\section*{Bake time lost while the wafer warms up: comments on $L_\infty=\tau\,\mathrm{Ein}(a)$}

\paragraph{The statement under comment.}
A resist-coated wafer at temperature $T_0$ is placed at $t=0$ on a hotplate at $T_b>T_0$. During warm-up the deprotection reaction runs more slowly than at $T_b$. Compared with a bake spent wholly at $T_b$, a long bake loses the time
\begin{equation}
L_\infty=\tau\,\mathrm{Ein}(a),\qquad
a=\frac{E_a D}{R T_b^2},\qquad
\mathrm{Ein}(a)=\int_0^a\frac{1-e^{-u}}{u}\,du ,
\end{equation}
where $D=T_b-T_0$, $\tau$ is the thermal time constant and $E_a$ is the molar activation energy. For large $a$ this becomes $\tau(\ln a+\gamma)$, where $\gamma$ is Euler's constant, 0.577. Temperatures are in kelvin. The bake ends at $t=t_b$, and reaction during the later cooling is not counted.

\paragraph{On the temperature curve.}
Let the wafer and film share one temperature $T(t)$, with constant heat capacity $C$ and constant thermal conductance $G$ to a plate held at $T_b$. If the plate is the only source or sink of heat, the heat balance is
\begin{equation}
C\frac{dT}{dt}=G\,(T_b-T).
\end{equation}
The deficit $y=T_b-T$ therefore obeys $dy/dt=-y/\tau$ with $\tau=C/G$. Since $y(0)=D$,
\begin{equation}
T(t)=T_b-D\,e^{-t/\tau}.
\end{equation}

\paragraph{On the word ``equivalent''.}
Let $P$ be the local concentration of protected ester groups, and let
\begin{equation}
\frac{dP}{dt}=-k(T)\,g(P),\qquad k(T)=A\,e^{-E_a/(RT)},
\end{equation}
with constant $A$ and $E_a$. The smooth positive function $g$ contains the local acid concentration, which is taken as constant during the bake. Temperature thus enters through $k$ alone. Write $k_b=k(T_b)$ and define the equivalent time
\begin{equation}
\theta(t)=\int_0^t\frac{k(T(t'))}{k_b}\,dt' .
\end{equation}
Because $d\theta/dt=k/k_b$ is positive, $\theta$ can replace $t$ as the independent variable:
\begin{equation}
\frac{dP}{d\theta}=\frac{dP/dt}{d\theta/dt}=-k_b\,g(P).
\end{equation}
This is the rate equation of a bake at constant $T_b$, with $\theta$ as its time. From the same initial $P$, the real bake of length $t_b$ and an isothermal bake of length $\theta(t_b)$ end at the same $P$. The lost time is the difference
\begin{equation}
L(t_b)=t_b-\theta(t_b)=\int_0^{t_b}\left(1-\frac{k(T(t))}{k_b}\right)dt .
\end{equation}

\paragraph{On what is linearised.}
The quantity expanded to first order is the exponent of the Arrhenius law, not the rate. The derivative of $-E_a/(RT)$ with respect to $T$ is $E_a/(RT^2)$, so about $T_b$
\begin{equation}
-\frac{E_a}{RT}\approx-\frac{E_a}{RT_b}-\frac{E_a\,(T_b-T)}{RT_b^2}.
\end{equation}
Inserting the temperature curve gives
\begin{equation}
\frac{k}{k_b}=\exp\!\left(-a\,e^{-t/\tau}\right).
\end{equation}
Linearising the rate itself would instead give $k/k_b=1-a\,e^{-t/\tau}$, which is negative at $t=0$ when $a>1$. Its lost time at long bake would be
\begin{equation}
\int_0^\infty a\,e^{-t/\tau}\,dt=\tau a .
\end{equation}
Since $1-e^{-u}<u$ for $u>0$, the integrand of $\mathrm{Ein}$ is below 1 and $\mathrm{Ein}(a)<a$. Linearising the rate therefore gives a larger loss than linearising the exponent.

\paragraph{On the change of variable.}
Put $u=a\,e^{-t/\tau}$. Then $du=-(u/\tau)\,dt$, or $dt=-\tau\,du/u$. As $t$ runs from $0$ to $t_b$, $u$ falls from $a$ to $a\,e^{-t_b/\tau}$. The minus sign reverses the limits:
\begin{equation}
L(t_b)=\tau\int_{a e^{-t_b/\tau}}^{a}\frac{1-e^{-u}}{u}\,du
=\tau\left[\mathrm{Ein}(a)-\mathrm{Ein}\!\left(a\,e^{-t_b/\tau}\right)\right].
\end{equation}
The integrand tends to 1 as $u\to0$, so the integral converges at its lower end.

\paragraph{On ``long bake''.}
The second term vanishes as $t_b\to\infty$, which leaves $L_\infty=\tau\,\mathrm{Ein}(a)$. For finite $t_b$, the inequality $\mathrm{Ein}(x)<x$ bounds what has been dropped:
\begin{equation}
0<L_\infty-L(t_b)<\tau a\,e^{-t_b/\tau}.
\end{equation}
The condition for a long bake is thus that $a\,e^{-t_b/\tau}$ be small, and not merely that $t_b$ exceed $\tau$.

\paragraph{On the logarithm and the constant.}
For $a>1$, split the integral at $u=1$ and separate the term $1/u$ above that point:
\begin{equation}
\mathrm{Ein}(a)=\int_0^1\frac{1-e^{-u}}{u}\,du+\ln a-\int_1^a\frac{e^{-u}}{u}\,du .
\end{equation}
Extend the last integral to infinity and add back the excess, $E_1(a)=\int_a^\infty(e^{-u}/u)\,du$. Then
\begin{equation}
\mathrm{Ein}(a)=\ln a+K+E_1(a),\qquad
K=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du .
\end{equation}
Integrate both parts of $K$ by parts, with $\ln u$ as the antiderivative of $1/u$. The boundary terms vanish: $\ln 1=0$, $(1-e^{-u})\ln u\to0$ as $u\to0$, and $e^{-u}\ln u\to0$ as $u\to\infty$. Hence
\begin{equation}
K=-\int_0^1e^{-u}\ln u\,du-\int_1^\infty e^{-u}\ln u\,du
=-\int_0^\infty e^{-u}\ln u\,du=-\Gamma'(1)=\gamma .
\end{equation}
The last two equalities use the derivative of $\Gamma(z)=\int_0^\infty u^{z-1}e^{-u}\,du$ at $z=1$ and its known value $-\gamma$. In the remainder, $1/u<1/a$ for $u>a$, so
\begin{equation}
0<E_1(a)<\frac{e^{-a}}{a}.
\end{equation}
Dropping $E_1(a)$ gives $L_\infty\approx\tau(\ln a+\gamma)$, with an error below $\tau e^{-a}/a$.

The long-bake loss in units of the time constant, $L_\infty/\tau$, is plotted against $a$ on a logarithmic axis, as the full integral and in its logarithmic form. The two curves merge at large $a$. Towards small $a$ the integral falls smoothly to zero, while the logarithmic form becomes negative below $a=e^{-\gamma}=$ 0.561.

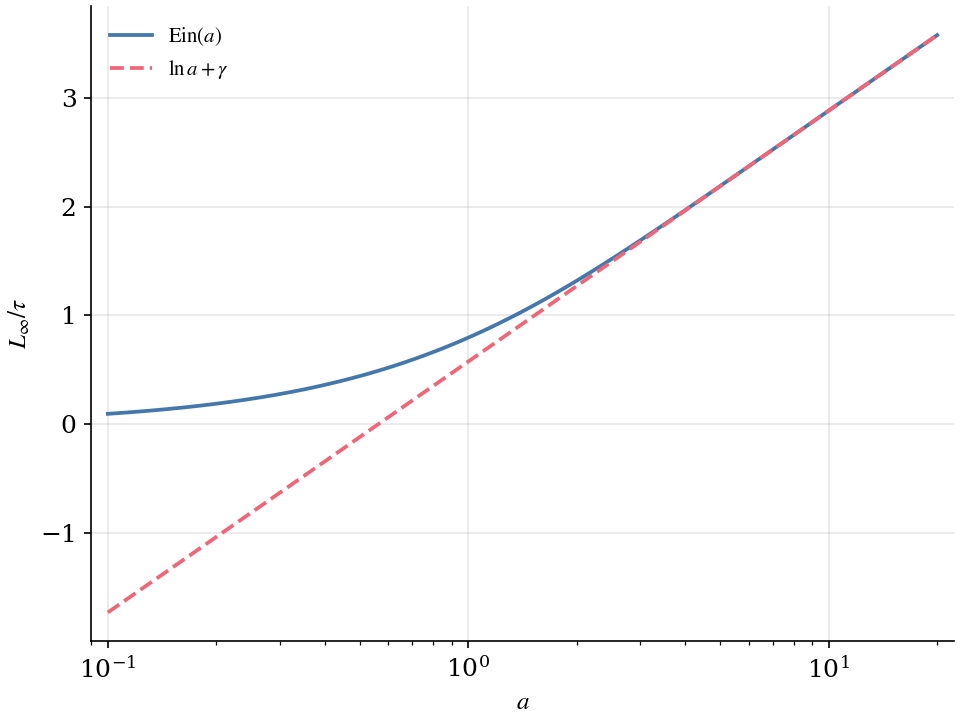

\paragraph{On reading the logarithm as a delayed start.}
Set $t_*=\tau(\ln a+\gamma)$. At this time the temperature deficit is
\begin{equation}
y_*=D\,e^{-t_*/\tau}=\frac{D\,e^{-\gamma}}{a}=e^{-\gamma}\,\frac{RT_b^2}{E_a}.
\end{equation}
In the large-$a$ form, a long bake gives the same conversion as one with no reaction before $t_*$ and the full rate $k_b$ afterwards. The deficit $y_*$ at this virtual start does not depend on $D$ or $\tau$. A colder wafer reaches it later, which is the origin of the logarithm.

\paragraph{On sensitivity.}
At fixed $T_b$ and $E_a$, $a$ is proportional to $D$. Differentiating the integral with respect to its upper limit gives
\begin{equation}
\frac{\partial L_\infty}{\partial\tau}=\mathrm{Ein}(a),\qquad
\frac{\partial L_\infty}{\partial D}=\tau\,\frac{1-e^{-a}}{a}\,\frac{a}{D}
=\frac{\tau\,(1-e^{-a})}{D}.
\end{equation}

\paragraph{On the cost of linearising the exponent.}
The full Arrhenius law can be kept on the same temperature curve. With $y=T_b-T$ and $u=ay/D$,
\begin{equation}
-\frac{E_a}{R}\left(\frac1T-\frac1{T_b}\right)
=-\frac{E_a\,y}{R\,T\,T_b}=-u\,\frac{T_b}{T}.
\end{equation}
Since $T<T_b$, the full law gives a lower rate and a larger loss, $L_{\mathrm{full}}$. The exponent is more negative than $-u$ by
\begin{equation}
v=u\left(\frac{T_b}{T}-1\right)=\frac{u\,y}{T}
=\frac{u^2RT_b^2}{E_a\,T}\le\frac{u^2RT_b^2}{E_a\,T_0},
\end{equation}
where $y=uD/a=uRT_b^2/E_a$ and $T\ge T_0$ were used. Next, $e^{-u}-e^{-u-v}=e^{-u}(1-e^{-v})\le v\,e^{-u}$. Dividing by $u$ and integrating over the range of $u$ gives
\begin{equation}
0<L_{\mathrm{full}}(t_b)-L(t_b)
<\tau\,\frac{RT_b^2}{E_aT_0}\int_0^\infty u\,e^{-u}\,du
=\tau\,\frac{RT_b^2}{E_aT_0}.
\end{equation}
The linearised exponent can be far off while the wafer is cold without spoiling the result, because the factor $e^{-u}$ suppresses the contribution of that period to the error.

\paragraph{A worked case: a high-activation ester resist.}
Consider a model ester resist with an assumed activation energy of 130 kJ/mol on a wafer with an assumed time constant of 5 s. The wafer starts at 296 K and is baked for 60 s on a plate at 403 K. Then $D=$ 107 K, and
\begin{equation}
a=\frac{E_aD}{RT_b^2}=10.3,\qquad \mathrm{Ein}(a)=2.91.
\end{equation}
The long-bake loss is
\begin{equation}
L_\infty=\tau\,\mathrm{Ein}(a)=14.5\ \mathrm{s}.
\end{equation}
The logarithmic form gives 14.5 s. The correction for the finite bake is below 0.316 ms. The equivalent time at 403 K is therefore 45.5 s, and the warm-up costs 24.2 percent of the nominal bake.

Numerical integration with the full Arrhenius law gives a loss of 14.7 s. The increase of 0.13 s lies below the derived bound of 0.18 s. Linearising the rate instead of the exponent would have given $\tau a=$ 51.5 s.

The virtual start lies at a deficit of $y_*=$ 5.83 K. One extra second in $\tau$ costs 2.91 s of equivalent time, whereas the loss grows by 0.047 s per kelvin of additional initial deficit.

For the conversion, take $g(P)=P$ with the constant acid factor absorbed in $k_b$, and an assumed value $k_b=$ 0.03 s$^{-1}$ at the plate temperature. The protected fraction left at the end of the bake is
\begin{equation}
\frac{P(t_b)}{P(0)}=e^{-k_b\,[t_b-L(t_b)]}=0.256.
\end{equation}
Ignoring the warm-up would give $e^{-k_bt_b}=$ 0.165. To reach that lower fraction on the same plate, the bake must be lengthened by $L_\infty$, to 74.5 s.